# Magnetic dichroism of a p core level, with a satellite in Ni 2p

## Premises and conventions

I treat one p shell ($l=1$, $s=1/2$), with angular momenta in units of $\hbar$. The one-electron core Hamiltonian is

$$h=\zeta\,\mathbf l\cdot\mathbf s+\xi\,\mathbf s\cdot\hat{\mathbf M},\qquad \zeta>0,\quad |\xi|\ll\zeta .$$

Here $\hat{\mathbf M}$ is the unit vector of the magnetisation and also my $z$ axis. A positive $\xi$ raises an electron whose spin points along $\hat{\mathbf M}$. The binding energy is $b=b_0-E$ for a level of energy $E$, so a raised level appears at lower binding energy.

For the emission I assume the following.

- The light acts through the dipole operator $\mathbf e\cdot\mathbf r$.
- The photoelectron moves in a spherical, short-ranged, spin-independent potential, without scattering from neighbouring atoms.
- Its spin is not detected.
- The radial integrals and phases are the same for all sublevels.

The dichroism is $I(\hat{\mathbf M})-I(-\hat{\mathbf M})$ at fixed polarisation $\mathbf e$ and fixed emission direction $\hat{\mathbf k}$.

## Sublevels and their orbital moments

From $\mathbf j=\mathbf l+\mathbf s$ I have $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-l(l+1)-s(s+1)]$. This equals $1/2$ for $j=3/2$ and $-1$ for $j=1/2$. The two edges are therefore $3\zeta/2$ apart.

The exchange term commutes with $j_z$, so within one $j$ it is diagonal in $m_j$. First-order perturbation theory then needs the expectation values of $s_z$. With orbital number and spin as labels,

$$|\tfrac32,\tfrac32\rangle=|1\!\uparrow\rangle,\qquad
|\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}|0\!\uparrow\rangle+\sqrt{\tfrac13}|1\!\downarrow\rangle,\qquad
|\tfrac12,\tfrac12\rangle=\sqrt{\tfrac13}|0\!\uparrow\rangle-\sqrt{\tfrac23}|1\!\downarrow\rangle .$$

Reading off the probabilities gives $\langle s_z\rangle=1/2,\ 1/6,\ -1/6$ in this order. Time reversal changes the sign of both $m_j$ and $\langle s_z\rangle$, which supplies the states of negative $m_j$. Hence

$$E_{3/2,m}=\frac{\zeta}{2}+\frac{\xi m}{3},\qquad E_{1/2,m}=-\zeta-\frac{\xi m}{3}.$$

Since $\langle l_z\rangle=m-\langle s_z\rangle$,

$$\langle l_z\rangle_{3/2,m}=\frac{2m}{3}=1,\ \frac13,\ -\frac13,\ -1,\qquad \langle l_z\rangle_{1/2,m}=\frac{4m}{3}=\pm\frac23 .$$

Each set sums to zero. This holds at zeroth order in $\xi/\zeta$, and I need the next order as well. The states above give, for $m=1/2$,

$$\langle\tfrac32|s_z|\tfrac12\rangle=\frac{\sqrt2}{3},\qquad \langle\tfrac32|l_z|\tfrac12\rangle=-\frac{\sqrt2}{3}.$$

The product is $-2/9$, and it is the same for $m=-1/2$ because both factors change sign. Mixing across the gap $3\zeta/2$ changes the sum of $\langle l_z\rangle$ over the $j=3/2$ edge by

$$2\times 2\left(-\frac29\right)\frac{\xi}{3\zeta/2}=-\frac{16\,\xi}{27\,\zeta}.$$

The $j=1/2$ edge receives the opposite amount, since $l_z$ has zero trace over the shell.

## Emission amplitude

I write a p orbital as $\sqrt{3/4\pi}\,(\mathbf v\cdot\hat{\mathbf r})P(r)$ with a complex vector $\mathbf v$. A core level has one such vector $\mathbf v^\sigma$ for each spin $\sigma$. The final state with incoming-wave boundary condition is

$$\psi_{\mathbf k}=4\pi\sum_{lm}i^l e^{-i\delta_l}\varphi_l(r)Y_{lm}(\hat{\mathbf r})Y^*_{lm}(\hat{\mathbf k}),$$

where $\varphi_l$ is real and tends to $\sin(kr-l\pi/2+\delta_l)/(kr)$ at large $r$.

The angular part of the dipole integrand splits into an s and a d part:

$$(\mathbf e\cdot\hat{\mathbf r})(\mathbf v\cdot\hat{\mathbf r})=\frac{\mathbf e\cdot\mathbf v}{3}+\left[(\mathbf e\cdot\hat{\mathbf r})(\mathbf v\cdot\hat{\mathbf r})-\frac{\mathbf e\cdot\mathbf v}{3}\right].$$

Summing $Y_{lm}(\hat{\mathbf k})\langle Y_{lm}|\cdot\rangle$ over $m$ returns each part evaluated at $\hat{\mathbf k}$. The conjugated factor $(-i)^l$ is $1$ for s and $-1$ for d. With $R_l=\int\varphi_l\,r\,P\,r^2dr$, $S=R_se^{i\delta_s}$ and $D=R_de^{i\delta_d}$, the amplitude is proportional to $\mathbf a\cdot\mathbf v$, where

$$\mathbf a=\frac13\left[(S+D)\,\mathbf e-3D(\mathbf e\cdot\hat{\mathbf k})\hat{\mathbf k}\right].$$

I drop the common factor, so a level has the intensity $I=\sum_\sigma|\mathbf a\cdot\mathbf v^\sigma|^2$.

## Why the weight is the orbital moment

Time reversal turns $h(\hat{\mathbf M})$ into $h(-\hat{\mathbf M})$. Each level therefore has a partner of equal energy in the reversed magnet, with conjugated vectors $\mathbf v^{\sigma*}$ and exchanged spins. The vector $\mathbf a$ does not change, because the final state is spin-independent. The vector identity for a product of two cross products gives

$$|\mathbf a\cdot\mathbf v|^2-|\mathbf a\cdot\mathbf v^*|^2=(\mathbf a\times\mathbf a^*)\cdot(\mathbf v\times\mathbf v^*).$$

In the Cartesian basis $(l_k)_{ij}=-i\epsilon_{kij}$, so $\langle\mathbf l\rangle=i\sum_\sigma\mathbf v^\sigma\times\mathbf v^{\sigma*}$. The dichroism of one level is then

$$\Delta I=-i\,\langle\mathbf l\rangle\cdot(\mathbf a\times\mathbf a^*) .$$

For the sublevels $\langle\mathbf l\rangle=\langle l_z\rangle\hat{\mathbf M}$. Hence $\Delta I=C\langle l_z\rangle$, with a factor $C$ common to the whole shell.

**Linear polarisation (MLDAD).** For real $\mathbf e$ the terms in $\mathbf e\times\mathbf e$ and $\hat{\mathbf k}\times\hat{\mathbf k}$ vanish. The rest is

$$\mathbf a\times\mathbf a^*=\frac{\hat{\mathbf k}\cdot\mathbf e}{3}(\hat{\mathbf k}\times\mathbf e)(SD^*-DS^*)=\frac{2i}{3}(\hat{\mathbf k}\cdot\mathbf e)(\hat{\mathbf k}\times\mathbf e)R_sR_d\sin(\delta_s-\delta_d),$$

and therefore

$$C_{\rm lin}=-\frac23\,\hat{\mathbf M}\cdot(\hat{\mathbf k}\times\mathbf e)\,(\hat{\mathbf k}\cdot\mathbf e)\,R_sR_d\sin(\delta_d-\delta_s).$$

The effect vanishes when $\hat{\mathbf M}$ lies in the plane of $\hat{\mathbf k}$ and $\mathbf e$. It also needs both channels and a phase difference that is not a multiple of $\pi$.

**Circular polarisation.** I take $\mathbf e\times\mathbf e^*=-i\hat{\mathbf q}$, the polarisation that raises the orbital number along $\hat{\mathbf q}$. Averaging over $\hat{\mathbf k}$ with $\overline{\hat k_i\hat k_j}=\delta_{ij}/3$ gives $\overline{\mathbf a\times\mathbf a^*}=(\mathbf e\times\mathbf e^*)(R_s^2-R_d^2)/9$. So

$$C_{\rm circ}=\frac{R_d^2-R_s^2}{9}\,\hat{\mathbf M}\cdot\hat{\mathbf q}.$$

Both experiments thus share one line shape and differ in $C$.

## Line shape

Let every sublevel have the same normalised profile $L$, and let $b_j$ be the centre of an edge. To leading order in $\xi/\zeta$,

$$\Delta I(b)=C\sum_{jm}\langle l_z\rangle_{jm}\,L\!\left(b-b_j\pm\frac{\xi m}{3}\right),$$

with the upper sign for $j=3/2$ and the lower for $j=1/2$. Now I expand in $\xi$. The sums needed are $\sum_m\langle l_z\rangle\langle s_z\rangle=10/9$ for $j=3/2$ and $-2/9$ for $j=1/2$. Adding the first-order change of the weights, I get

$$\Delta I_{3/2}=C\xi\left[\frac{10}{9}L'-\frac{16}{27\zeta}L\right],\qquad \Delta I_{1/2}=C\xi\left[-\frac29L'+\frac{16}{27\zeta}L\right].$$

The derivative parts have opposite signs and a ratio of 5 in magnitude.

## Adding a satellite

A single exchange-split level has no satellite. I add one through two valence configurations of the ion: $A$, which carries no moment, and $B$, which carries a moment that reverses with $\hat{\mathbf M}$. The exchange acts in $B$ alone. Labelling the core hole by the emptied orbital, I write the binding-energy matrix as

$$K=b_0-\zeta\,\mathbf l\cdot\mathbf s-\xi_B s_zP_B+U P_B+t\left(|A\rangle\langle B|+|B\rangle\langle A|\right),$$

with $P_B=|B\rangle\langle B|$ and $U,t>0$. Without exchange the valence part has the eigenstates

$$|m\rangle=\cos\varphi|A\rangle-\sin\varphi|B\rangle,\qquad |s\rangle=\sin\varphi|A\rangle+\cos\varphi|B\rangle,\qquad \tan2\varphi=\frac{2t}{U}.$$

The main line $m$ lies below the satellite $s$ by $W=\sqrt{U^2+4t^2}$. Before emission the valence state is $|g\rangle=\cos\theta|A\rangle-\sin\theta|B\rangle$. In the sudden approximation the amplitude contains the overlap with $|g\rangle$. The main line then takes the share $\cos^2(\theta-\varphi)$ of the intensity and the satellite $\sin^2(\theta-\varphi)$. I keep $C$ equal for both.

**Shifts.** To first order the exchange moves a sublevel by $-\xi_B\sin^2\!\varphi\,\langle s_z\rangle$ in the main line and by $-\xi_B\cos^2\!\varphi\,\langle s_z\rangle$ in the satellite. Each line thus has its own effective exchange parameter, and the two add up to $\xi_B$.

**Areas.** The dichroic weight of a final state $f$ is $\langle f|\,l_z|g\rangle\langle g|\,|f\rangle$. At zeroth order it sums to zero over each line. The first-order change of the sum over one line is

$$2\sum_{f}\sum_{f'}\frac{\langle f|l_z|g\rangle\langle g|f'\rangle\,\langle f'|(-\xi_Bs_zP_B)|f\rangle}{b_f-b_{f'}},$$

where $f$ runs over the line and $f'$ over all others. The valence factor that links main line and satellite is

$$G=\langle m|g\rangle\langle g|s\rangle\langle s|P_B|m\rangle=\frac14\sin2(\theta-\varphi)\sin2\varphi .$$

The core factors are $\sum\langle l_z\rangle\langle s_z\rangle=10/9$ within $j=3/2$ and $2(-2/9)=-4/9$ between the edges. For the main line of $j=3/2$ the denominators are $-W$ (satellite of the same edge), $-3\zeta/2$ (main line of $j=1/2$) and $-3\zeta/2-W$ (satellite of $j=1/2$). This gives, in units of $C$,

$$A_m=\xi_B\left[\frac{20G}{9W}-\frac{16\cos^2(\theta-\varphi)\sin^2\varphi}{27\zeta}-\frac{8G}{9(3\zeta/2+W)}\right].$$

For the satellite of $j=3/2$ the denominators are $W$, $-3\zeta/2$ and $-3\zeta/2+W$, so that

$$A_s=\xi_B\left[-\frac{20G}{9W}-\frac{16\sin^2(\theta-\varphi)\cos^2\varphi}{27\zeta}-\frac{8G}{9(3\zeta/2-W)}\right],$$

provided $3\zeta/2\neq W$ and $|\xi_B|$ is small against all the gaps. For $\theta=\varphi=\pi/2$ configuration $B$ stands alone, $G=0$, and $A_m$ returns the earlier $-16\xi_B/(27\zeta)$. For $\theta\ne\varphi$ the first terms of $A_m$ and $A_s$ move dichroic area between main line and satellite.

## Numerical illustration: a model of Ni 2p

The compiled spin moment of fcc Ni is 0.57 $\mu_B$ per atom (Ekholm 2018). I assume that $B$ carries 1 $\mu_B$, fully aligned. The mean moment then fixes $\sin^2\theta=$ 0.570.

The remaining parameters are assumed: $\zeta=$ 11.5 eV, $\xi_B=$ 0.6 eV, $U=$ 5 eV and $t=$ 1.5 eV. They give an edge separation of 17.2 eV and a satellite 5.83 eV above the main line in binding energy. The satellite holds a share 0.305 of each edge.

The first-order shifts in binding energy are as follows; for $-m_j$ both the weight and the shifts change sign.

| $j,\ m_j$ | $\langle l_z\rangle$ | main line (meV) | satellite (meV) |
|---|---|---|---|
| 3/2, 3/2 | 1 | −21.4 | −279 |
| 3/2, 1/2 | 1/3 | −7.13 | −92.9 |
| 1/2, 1/2 | 2/3 | 7.13 | 92.9 |

The satellite shifts are larger than those of the main line by the factor $\cot^2\varphi=$ 13.0.

For the diagonalised $K$, the area of a line is the derivative with respect to $\lambda$, at $\lambda=0$, of the summed eigenvalues of $K+\lambda\,l_z|g\rangle\langle g|$ in that line. I take it as the central difference between $\lambda=\pm$0.001 eV. The dichroic areas of the $j=3/2$ edge, in units of $C$, are:

| line | first-order formula | diagonalised $K$ |
|---|---|---|
| main | 0.0228 | 0.0228 |
| satellite | −0.0414 | −0.0414 |

With configuration $B$ alone, the same $\zeta$ and $\xi_B$ give the $j=3/2$ edge an area of −0.0309. In this model the satellite therefore reverses the sign of the main-line area, and the satellite itself carries a negative area of larger magnitude.

The first-order areas of the main line and the satellite at $j=3/2$ are compared with the area for configuration $B$ alone as the coupling $t$ varies, with $\zeta=$ 11.5 eV, $\xi_B=$ 0.6 eV, $U=$ 5 eV and $\sin^2\theta=$ 0.570 held fixed. The main-line area starts from zero at $t=0$, passes through a maximum and stays positive over the rest of the range shown, opposite in sign to the area for $B$ alone. The satellite area is negative throughout and always the larger of the two in magnitude.

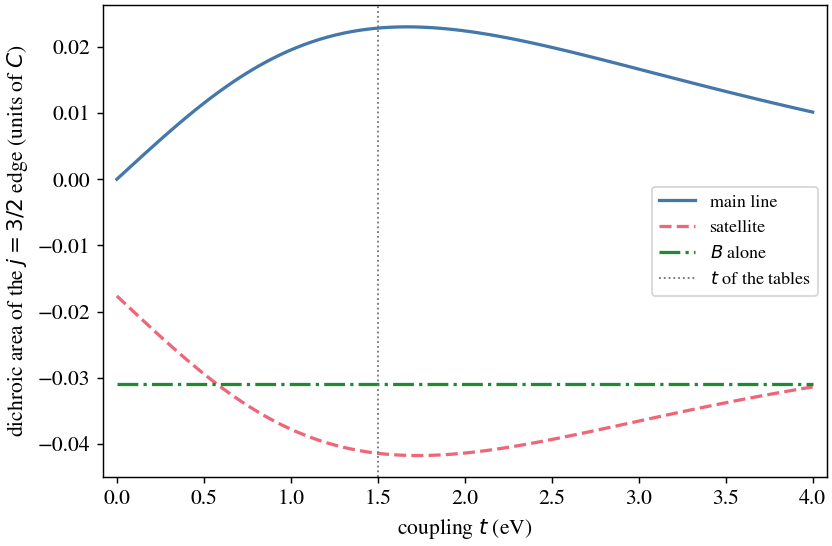

